# Hydrogen and HCl dependence of the AlGaN composition in growth from AlCl₃ and GaCl

## System, conventions and premises

In the hydride vapour epitaxy treated here, a gas containing AlCl₃, GaCl, NH₃, HCl and H₂ flows in a nitrogen carrier over a crystal of $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$. The composition $x$ is the fraction of metal sites occupied by aluminium, with $0<x<1$.

The partial pressure of gas $i$ is $P_i$, and its reduced pressure is the pure number $p_i=P_i/P^\circ$, with the standard pressure $P^\circ=1$ bar. A pressure without a superscript is the value **at the growing surface**. A pressure with the superscript "in" is the **supply** value in the gas stream above the surface. Reactions are written with the solid on the right, so a larger equilibrium constant favours deposition. $R$ is the gas constant and $T$ the absolute temperature.

The composition law follows from four premises.

1. **Species and conditions.** The temperature and the total pressure are uniform and fixed. The five reactive gases have positive partial pressures, and nitrogen is inert. No other chlorides or adducts form, and ammonia is consumed by nitride deposition and by no other path.
2. **Ideal gas.** The vapour is a mixture of ideal gases.
3. **Ideal solid solution.** The crystal has one nitrogen atom per metal atom. Aluminium and gallium occupy the metal sites at random. There is no enthalpy of mixing and no strain energy, and the entropy of mixing is that of the random arrangement.
4. **Local equilibrium.** The layer being added to the crystal is in chemical equilibrium with the gas next to it. Buried layers keep the composition with which they were grown.

Steps 1 to 4 use these premises to relate $x$ to the surface pressures. Steps 5 to 7 add three further premises to relate $x$ to the supply pressures.

## Step 1: The two deposition reactions

Let $\xi_{\rm Al}$ moles of AlN and $\xi_{\rm Ga}$ moles of GaN be added to the crystal. Conservation of the five elements then fixes the change of each gas:

- Aluminium and gallium: $\xi_{\rm Al}$ moles of AlCl₃ and $\xi_{\rm Ga}$ moles of GaCl are consumed.
- Nitrogen: $\xi_{\rm Al}+\xi_{\rm Ga}$ moles of NH₃ are consumed.
- Chlorine: the consumed chlorides release $3\xi_{\rm Al}+\xi_{\rm Ga}$ moles of Cl, which leave as HCl.
- Hydrogen: the ammonia releases $3\xi_{\rm Al}+3\xi_{\rm Ga}$ moles of H. After the HCl has taken its share, $2\xi_{\rm Ga}$ moles remain and form $\xi_{\rm Ga}$ moles of H₂.

Every change allowed by premise 1 is therefore a combination of two independent reactions:

$$\mathrm{AlCl_3(g)+NH_3(g)\rightleftharpoons AlN(alloy)+3\,HCl(g)},\tag{1}$$

$$\mathrm{GaCl(g)+NH_3(g)\rightleftharpoons GaN(alloy)+HCl(g)+H_2(g)}.\tag{2}$$

Depositing one aluminium atom releases three HCl molecules and no H₂. Depositing one gallium atom releases one HCl molecule and one H₂ molecule.

## Step 2: Chemical potentials

By premise 2, the chemical potential of gas $i$ is

$$\mu_i=\mu_i^\circ+RT\ln p_i,\tag{3}$$

where $\mu_i^\circ$ belongs to the pure gas at $T$ and $P^\circ$.

For the solid, take $n_{\rm Al}$ moles of AlN and $n_{\rm Ga}$ moles of GaN, with $n=n_{\rm Al}+n_{\rm Ga}$ and $x=n_{\rm Al}/n$. If the crystal has $N$ metal sites, the number of ways to place the aluminium atoms is

$$\Omega=\frac{N!}{(xN)!\,[(1-x)N]!}.$$

The nitrogen sites are all filled alike and contribute no further arrangements. Boltzmann's relation $S_{\rm mix}=k_B\ln\Omega$, with Stirling's formula for large $N$, gives

$$S_{\rm mix}=-R\left[n_{\rm Al}\ln x+n_{\rm Ga}\ln(1-x)\right].$$

By premise 3, mixing changes the Gibbs energy by $-TS_{\rm mix}$. Let $\mu^\circ_{\rm AlN}$ and $\mu^\circ_{\rm GaN}$ be the molar Gibbs energies of the pure nitrides at the reactor's temperature and total pressure. The Gibbs energy of the alloy is then

$$G_s=n_{\rm Al}\mu^\circ_{\rm AlN}+n_{\rm Ga}\mu^\circ_{\rm GaN}+RT\left[n_{\rm Al}\ln\frac{n_{\rm Al}}{n}+n_{\rm Ga}\ln\frac{n_{\rm Ga}}{n}\right].$$

The chemical potential of AlN is $\partial G_s/\partial n_{\rm Al}$ at fixed $n_{\rm Ga}$. The derivative of the bracket is $\ln x+1-n_{\rm Al}/n-n_{\rm Ga}/n$, in which the last three terms cancel. The same calculation applies to GaN, so

$$\mu_{\rm AlN}=\mu^\circ_{\rm AlN}+RT\ln x,\qquad \mu_{\rm GaN}=\mu^\circ_{\rm GaN}+RT\ln(1-x).\tag{4}$$

The activities of the two nitrides thus equal their mole fractions.

## Step 3: The two mass-action laws

At fixed temperature and pressure, small advances of reactions (1) and (2) change the total Gibbs energy by

$$\begin{aligned}dG={}&(\mu_{\rm AlN}+3\mu_{\rm HCl}-\mu_{\rm AlCl_3}-\mu_{\rm NH_3})\,d\xi_{\rm Al}\\&+(\mu_{\rm GaN}+\mu_{\rm HCl}+\mu_{\rm H_2}-\mu_{\rm GaCl}-\mu_{\rm NH_3})\,d\xi_{\rm Ga}.\end{aligned}$$

Premise 4 requires $dG=0$ for any choice of the two independent advances, so each bracket vanishes. Collect the standard terms into

$$\Delta G^\circ_{\rm Al}=\mu^\circ_{\rm AlN}+3\mu^\circ_{\rm HCl}-\mu^\circ_{\rm AlCl_3}-\mu^\circ_{\rm NH_3},$$

$$\Delta G^\circ_{\rm Ga}=\mu^\circ_{\rm GaN}+\mu^\circ_{\rm HCl}+\mu^\circ_{\rm H_2}-\mu^\circ_{\rm GaCl}-\mu^\circ_{\rm NH_3},$$

and define the dimensionless constants $K_{\rm Al}=\exp(-\Delta G^\circ_{\rm Al}/RT)$ and $K_{\rm Ga}=\exp(-\Delta G^\circ_{\rm Ga}/RT)$. With (3) and (4), the first bracket becomes

$$\Delta G^\circ_{\rm Al}+RT\ln\frac{x\,p_{\rm HCl}^3}{p_{\rm AlCl_3}\,p_{\rm NH_3}}=0,$$

and the second becomes

$$\Delta G^\circ_{\rm Ga}+RT\ln\frac{(1-x)\,p_{\rm HCl}\,p_{\rm H_2}}{p_{\rm GaCl}\,p_{\rm NH_3}}=0.$$

Dividing by $RT$, exponentiating and solving for the mole fractions gives

$$x=K_{\rm Al}\frac{p_{\rm AlCl_3}\,p_{\rm NH_3}}{p_{\rm HCl}^3},\qquad 1-x=K_{\rm Ga}\frac{p_{\rm GaCl}\,p_{\rm NH_3}}{p_{\rm HCl}\,p_{\rm H_2}}.\tag{5}$$

## Step 4: The composition law

Divide the first equation of (5) by the second. The ammonia pressure cancels, and so does one power of the HCl pressure:

$$\boxed{\;\frac{x}{1-x}=\frac{K_{\rm Al}}{K_{\rm Ga}}\,\frac{p_{\rm AlCl_3}\,p_{\rm H_2}}{p_{\rm GaCl}\,p_{\rm HCl}^2}\;}\tag{6}$$

This is the composition law, valid under premises 1 to 4 for the pressures at the surface. Calling its right side $\rho$, the composition is $x=\rho/(1+\rho)$. In terms of dimensional pressures,

$$\rho=\frac{K_{\rm Al}}{K_{\rm Ga}}\,\frac{P_{\rm AlCl_3}\,P_{\rm H_2}\,P^\circ}{P_{\rm GaCl}\,P_{\rm HCl}^2},$$

where the factor $P^\circ$ has the numerical value 1 if all pressures are entered in bar.

The exponents in (6) are the coefficients of the reaction obtained by subtracting (2) from (1):

$$\mathrm{AlCl_3+GaN(alloy)+H_2\rightleftharpoons AlN(alloy)+GaCl+2\,HCl}.$$

Its equilibrium constant is $K_{\rm Al}/K_{\rm Ga}$. An aluminium atom arrives with three chlorine atoms, and the gallium atom that it replaces leaves with one. The two remaining chlorine atoms consume one H₂ molecule and form two HCl molecules.

To obtain the sensitivities, take the logarithm of (6) and use $d\ln[x/(1-x)]=dx/[x(1-x)]$. At fixed temperature,

$$dx=x(1-x)\left[d\ln\frac{p_{\rm AlCl_3}}{p_{\rm GaCl}}+d\ln p_{\rm H_2}-2\,d\ln p_{\rm HCl}\right].\tag{7}$$

**At a fixed ratio of the metal chlorides at the surface**, hydrogen raises the aluminium fraction and HCl lowers it. Doubling the H₂ pressure doubles $x/(1-x)$, and doubling the HCl pressure divides it by four.

Equation (6) uses one of the two conditions in (5). The other is that the mole fractions add to one:

$$p_{\rm NH_3}\left[K_{\rm Al}\frac{p_{\rm AlCl_3}}{p_{\rm HCl}^3}+K_{\rm Ga}\frac{p_{\rm GaCl}}{p_{\rm HCl}\,p_{\rm H_2}}\right]=1.\tag{8}$$

The five surface pressures are therefore not independent. The changes described by (7) connect equilibrium states in which the ammonia pressure takes the value required by (8).

## Step 5: From supply pressures to surface pressures

The supply pressures can be chosen freely and need not satisfy (8). Two transport premises connect them with the surface pressures.

5. **Film transport.** The molar flux of each reactive gas towards the surface is $J_i=k\,(p_i^{\rm in}-p_i)$, with the same positive coefficient $k$ for all five. Nitrogen makes up the balance of the total pressure.
6. **Steady growth.** Nothing accumulates at the surface except the crystal, and the new layer contains aluminium and gallium in the ratio of their net fluxes.

Write the total deposition flux of metal as $ks$, which defines a dimensionless growth rate $s$. Growth means $s>0$. By premise 6, AlN is deposited with the flux $kxs$ and GaN with the flux $k(1-x)s$. Abbreviate the metal supply as

$$a=p^{\rm in}_{\rm AlCl_3},\qquad b=p^{\rm in}_{\rm GaCl},\qquad m=a+b.$$

The balances of Step 1 give each gas flux. For example, HCl leaves with the flux $k[3xs+(1-x)s]=k(1+2x)s$. Premise 5 turns these fluxes into pressure differences:

$$p_{\rm AlCl_3}=a-xs,\qquad p_{\rm GaCl}=b-(1-x)s,\tag{9}$$

$$\begin{aligned}p_{\rm NH_3}&=p^{\rm in}_{\rm NH_3}-s,\\ p_{\rm HCl}&=p^{\rm in}_{\rm HCl}+(1+2x)s,\\ p_{\rm H_2}&=p^{\rm in}_{\rm H_2}+(1-x)s.\end{aligned}\tag{10}$$

Inserting (9) and (10) into (5) leaves two equations for the two unknowns $x$ and $s$. To put them in a compact form, define

$$\alpha=\frac{p_{\rm HCl}^3}{K_{\rm Al}\,p_{\rm NH_3}},\qquad \beta=\frac{p_{\rm HCl}\,p_{\rm H_2}}{K_{\rm Ga}\,p_{\rm NH_3}}.\tag{11}$$

The mass-action laws (5) now read

$$p_{\rm AlCl_3}=x\alpha,\qquad p_{\rm GaCl}=(1-x)\beta.\tag{12}$$

Thus $\alpha$ is the reduced AlCl₃ pressure that would be in equilibrium with pure AlN in the same gas, and $\beta$ is the corresponding GaCl pressure for pure GaN. Equating (9) and (12) gives $a=x(s+\alpha)$ and $b=(1-x)(s+\beta)$, or

$$s=\frac{a}{x}-\alpha=\frac{b}{1-x}-\beta.\tag{13}$$

Multiply the second equality by $x(1-x)$ and write $\Delta=\beta-\alpha$. The result is

$$f(x)\equiv\Delta\,x^2+(m-\Delta)\,x-a=0.\tag{14}$$

For given $\Delta$, the polynomial $f$ has degree two at most, with $f(0)=-a<0$ and $f(1)=b>0$. It therefore has a single root between 0 and 1, and it rises through that root. Its discriminant is

$$W^2=(m-\Delta)^2+4a\Delta=(\Delta+a-b)^2+4ab,$$

which is positive. At a root the slope $f'=2\Delta\,x+m-\Delta$ equals $\pm W$, and the rising root has $f'=+W$, with $W>0$. Solving this for $x$ and multiplying numerator and denominator by $W+m-\Delta$ gives

$$x=\frac{2a}{m-\Delta+\sqrt{(m-\Delta)^2+4a\Delta}}.\tag{15}$$

This form also covers $\Delta=0$, where (14) gives $x=a/m$, the aluminium fraction of the metal supply.

## Step 6: Excess HCl and the growth limit

Equation (15) is implicit, because $\alpha$ and $\beta$ depend on $x$ and $s$ through (10). That dependence can be bounded. The surface pressures in (9) are positive, so during growth $xs<a$ and $(1-x)s<b$. By (10), the relative differences between surface and supply pressure for HCl, H₂ and NH₃ are then smaller than

$$\varepsilon_{\rm HCl}=\frac{3a+b}{p^{\rm in}_{\rm HCl}},\qquad \varepsilon_{\rm H_2}=\frac{b}{p^{\rm in}_{\rm H_2}},\qquad \varepsilon_{\rm NH_3}=\frac{a+b}{p^{\rm in}_{\rm NH_3}},\tag{16}$$

respectively. The last premise takes the limit in which these three ratios vanish.

7. **Excess limit.** HCl, H₂ and NH₃ are supplied in such excess over the metal chlorides that their surface pressures in (11) are set equal to their supply pressures.

Now $\alpha$ and $\beta$ are known from the supply. Equation (15) gives $x$, equation (13) gives $s$, and (12) gives the surface pressures of the metal chlorides, whose depletion is retained in full.

The solution describes growth if $s>0$. Solving (13) for $x$ and $1-x$ and adding the two gives

$$\frac{a}{s+\alpha}+\frac{b}{s+\beta}=1.\tag{17}$$

Both denominators are positive, and the left side decreases as $s$ increases. The solution is therefore positive if and only if the left side exceeds one at $s=0$:

$$\Sigma\equiv\frac{a}{\alpha}+\frac{b}{\beta}=p^{\rm in}_{\rm NH_3}\left[\frac{K_{\rm Al}\,a}{(p^{\rm in}_{\rm HCl})^3}+\frac{K_{\rm Ga}\,b}{p^{\rm in}_{\rm HCl}\,p^{\rm in}_{\rm H_2}}\right]>1.\tag{18}$$

As the HCl supply increases, $\Sigma$ falls monotonically from arbitrarily large values towards zero. There is hence a single growth limit $p^{\rm lim}_{\rm HCl}$ at which $\Sigma=1$, and the crystal grows below it. At the limit $s=0$, so by (9) and (10) all surface pressures equal the supply pressures, and (6) holds there with the supply values inserted.

The left side of (17) also decreases when $\alpha$ or $\beta$ increases, and $s$ must fall to restore the equality. By (11), adding either HCl or H₂ therefore lowers the growth rate.

## Step 7: Response of the composition to the supply

In the excess limit and at fixed $a$ and $b$, the other gases act on $x$ through the single quantity

$$\Delta=\frac{1}{p^{\rm in}_{\rm NH_3}}\left[\frac{p^{\rm in}_{\rm HCl}\,p^{\rm in}_{\rm H_2}}{K_{\rm Ga}}-\frac{(p^{\rm in}_{\rm HCl})^3}{K_{\rm Al}}\right].\tag{19}$$

Differentiating (14) implicitly, with $\partial f/\partial x=W$ and $\partial f/\partial\Delta=-x(1-x)$, gives

$$\frac{dx}{d\Delta}=\frac{x(1-x)}{W}>0.\tag{20}$$

The aluminium fraction thus moves in the same direction as $\Delta$. It exceeds the supply fraction $a/m$ when $\Delta>0$ and lies below it when $\Delta<0$. Three consequences follow within the growth range (18).

**Hydrogen.** $\Delta$ increases linearly with the H₂ supply, so adding hydrogen raises $x$. This is the direction found in (7).

**Ammonia.** Adding ammonia reduces $|\Delta|$ and moves $x$ towards $a/m$. Ammonia is absent from (6), but it acts through the depletion of the metal chlorides.

**HCl.** The derivative

$$\frac{\partial\Delta}{\partial p^{\rm in}_{\rm HCl}}=\frac{1}{p^{\rm in}_{\rm NH_3}}\left[\frac{p^{\rm in}_{\rm H_2}}{K_{\rm Ga}}-\frac{3\,(p^{\rm in}_{\rm HCl})^2}{K_{\rm Al}}\right]$$

changes from positive to negative at

$$p^{*}_{\rm HCl}=\sqrt{\frac{K_{\rm Al}\,p^{\rm in}_{\rm H_2}}{3K_{\rm Ga}}}.\tag{21}$$

Below this pressure, added HCl raises $\beta$ faster than $\alpha$, and the alloy becomes richer in aluminium. Above it, the cubic term dominates the change, and $x$ falls. At $\sqrt3\,p^*_{\rm HCl}$ the quantity $\Delta$ vanishes and $x$ returns to $a/m$. The maximum and the return are each reached during growth if the corresponding pressure lies below $p^{\rm lim}_{\rm HCl}$.

A rise of $x$ with the HCl supply is consistent with the factor $p_{\rm HCl}^{-2}$ in (6). At fixed supply of the metals, the surface ratio $p_{\rm AlCl_3}/p_{\rm GaCl}$ in (7) changes as well, and below $p^*_{\rm HCl}$ it increases faster than $p_{\rm HCl}^2$.

## Numerical illustration: AlGaN growth with excess HCl

Take a model system with the assumed constants $K_{\rm Al}$ = 20 and $K_{\rm Ga}$ = 10 at the growth temperature. All results below belong to this model. The total pressure equals $P^\circ$ = 100 kPa. The supply contains 20 Pa of AlCl₃, 60 Pa of GaCl and 20 kPa of NH₃, so the aluminium fraction of the metal supply is $a/m$ = 0.25.

**Reference point.** With 5 kPa of HCl and 1 kPa of H₂, equation (11) gives $\alpha P^\circ$ = 3.12 Pa and $\beta P^\circ$ = 25 Pa. The growth condition (18) is met, with $\Sigma$ = 8.80. Equations (15) and (13) give $x$ = 0.308 and $s/m$ = 0.772, where $s/m$ is the growth rate as a fraction of its value for complete depletion of both chlorides.

By (12), the surface pressures are 0.963 Pa of AlCl₃ and 17.3 Pa of GaCl. Inserting them into the composition law (6) gives $x/(1-x)$ = 0.446, which reproduces $x$. Inserting the supply pressures instead would give the incorrect value $x$ = 0.727. The two differ because AlCl₃ is depleted to 4.8 % of its supply pressure, whereas GaCl retains 29 %.

**Check of the excess limit.** At the reference point the bounds (16) are 2.4 % for HCl, 6.0 % for H₂ and 0.40 % for NH₃. To remove premise 7, insert $x$ and $s$ into (10), recompute $\alpha$ and $\beta$ from (11), and solve (14) for $x$ and (17) for $s$. Five such passes give $x$ = 0.313, with both equations (5) satisfied to one part in a million. The excess limit thus underestimates $x$ at this point by 0.0043.

**Changing the supply.** The table is calculated in the excess limit. Row 2 is the reference point, rows 1 to 5 vary the HCl supply, and row 6 doubles the hydrogen supply of row 2.

| Row | HCl supply (kPa) | H₂ supply (kPa) | Surface AlCl₃ (Pa) | Surface GaCl (Pa) | $x$ | $s/m$ |
|---|---|---|---|---|---|---|
| 1 | 2 | 1 | 0.0549 | 7.26 | 0.274 | 0.909 |
| 2 | 5 | 1 | 0.963 | 17.3 | 0.308 | 0.772 |
| 3 | 8 | 1 | 4.15 | 27.0 | 0.325 | 0.610 |
| 4 | 12 | 1 | 12.7 | 42.4 | 0.294 | 0.312 |
| 5 | 15 | 1 | 19.3 | 57.8 | 0.229 | 0.036 |
| 6 | 5 | 2 | 1.22 | 30.5 | 0.389 | 0.603 |

From row 1 to row 2, $p_{\rm HCl}^2$ increases by a factor of 6.25, while the surface ratio of AlCl₃ to GaCl increases by the larger factor 7.37. By (6), the aluminium fraction rises.

At 1 kPa of H₂, equation (21) places the maximum at 8.16 kPa of HCl, where $x$ = 0.325. The composition returns to the supply fraction at 14.1 kPa, and by (18) growth stops at 15.4 kPa. Row 5 lies between these last two pressures, so its layer still grows and is poorer in aluminium than the metal supply.

Step 7 predicts this rise and fall of $x$, which the figure shows by plotting (15) against the HCl supply at 20 Pa of AlCl₃, 60 Pa of GaCl and 1 kPa of H₂, up to the growth limit for 20 kPa of NH₃. Raising the ammonia supply to 40 or 80 kPa draws the composition towards $a/m$. All three curves nevertheless peak at $p^*_{\rm HCl}$ and cross the supply fraction at $\sqrt3\,p^*_{\rm HCl}$, because ammonia only rescales $\Delta$ in (19).

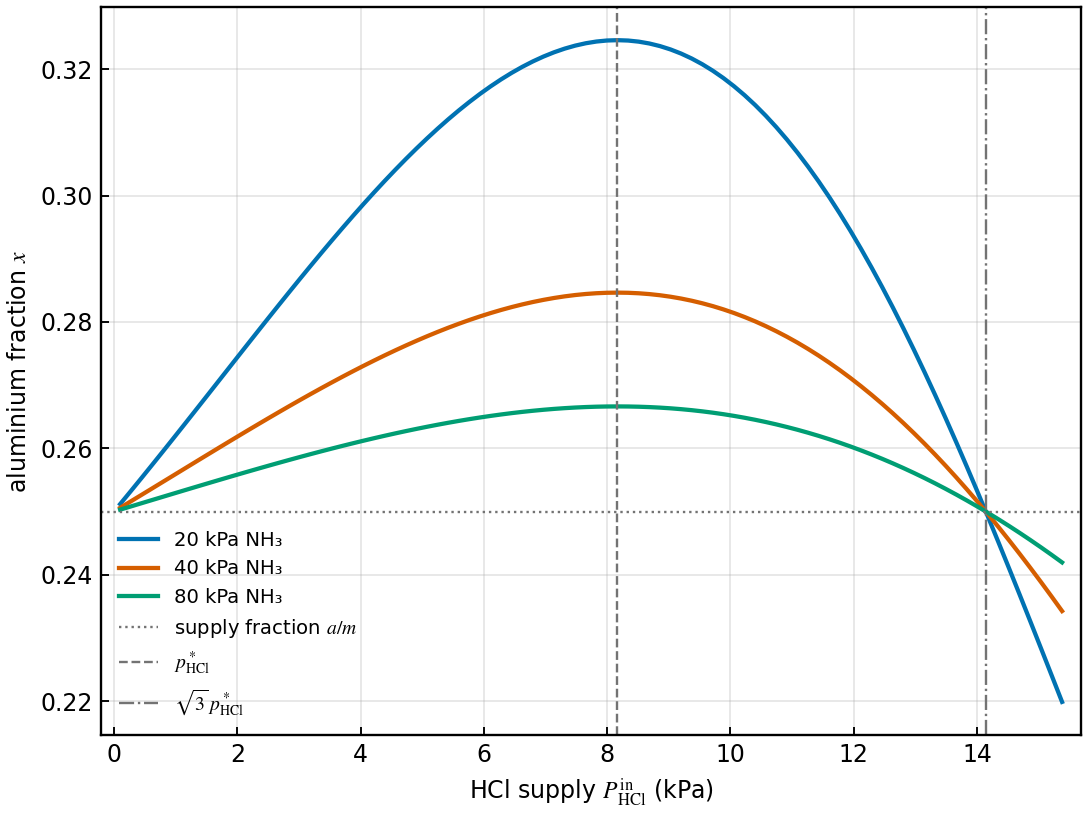

From row 2 to row 6, the doubled hydrogen pressure contributes a factor of 2 to (6), while the surface ratio of the chlorides is multiplied by 0.715. The ratio $x/(1-x)$ therefore rises by a factor of 1.43. The aluminium fraction increases from 0.308 to 0.389, and the growth rate falls to 78 % of its reference value.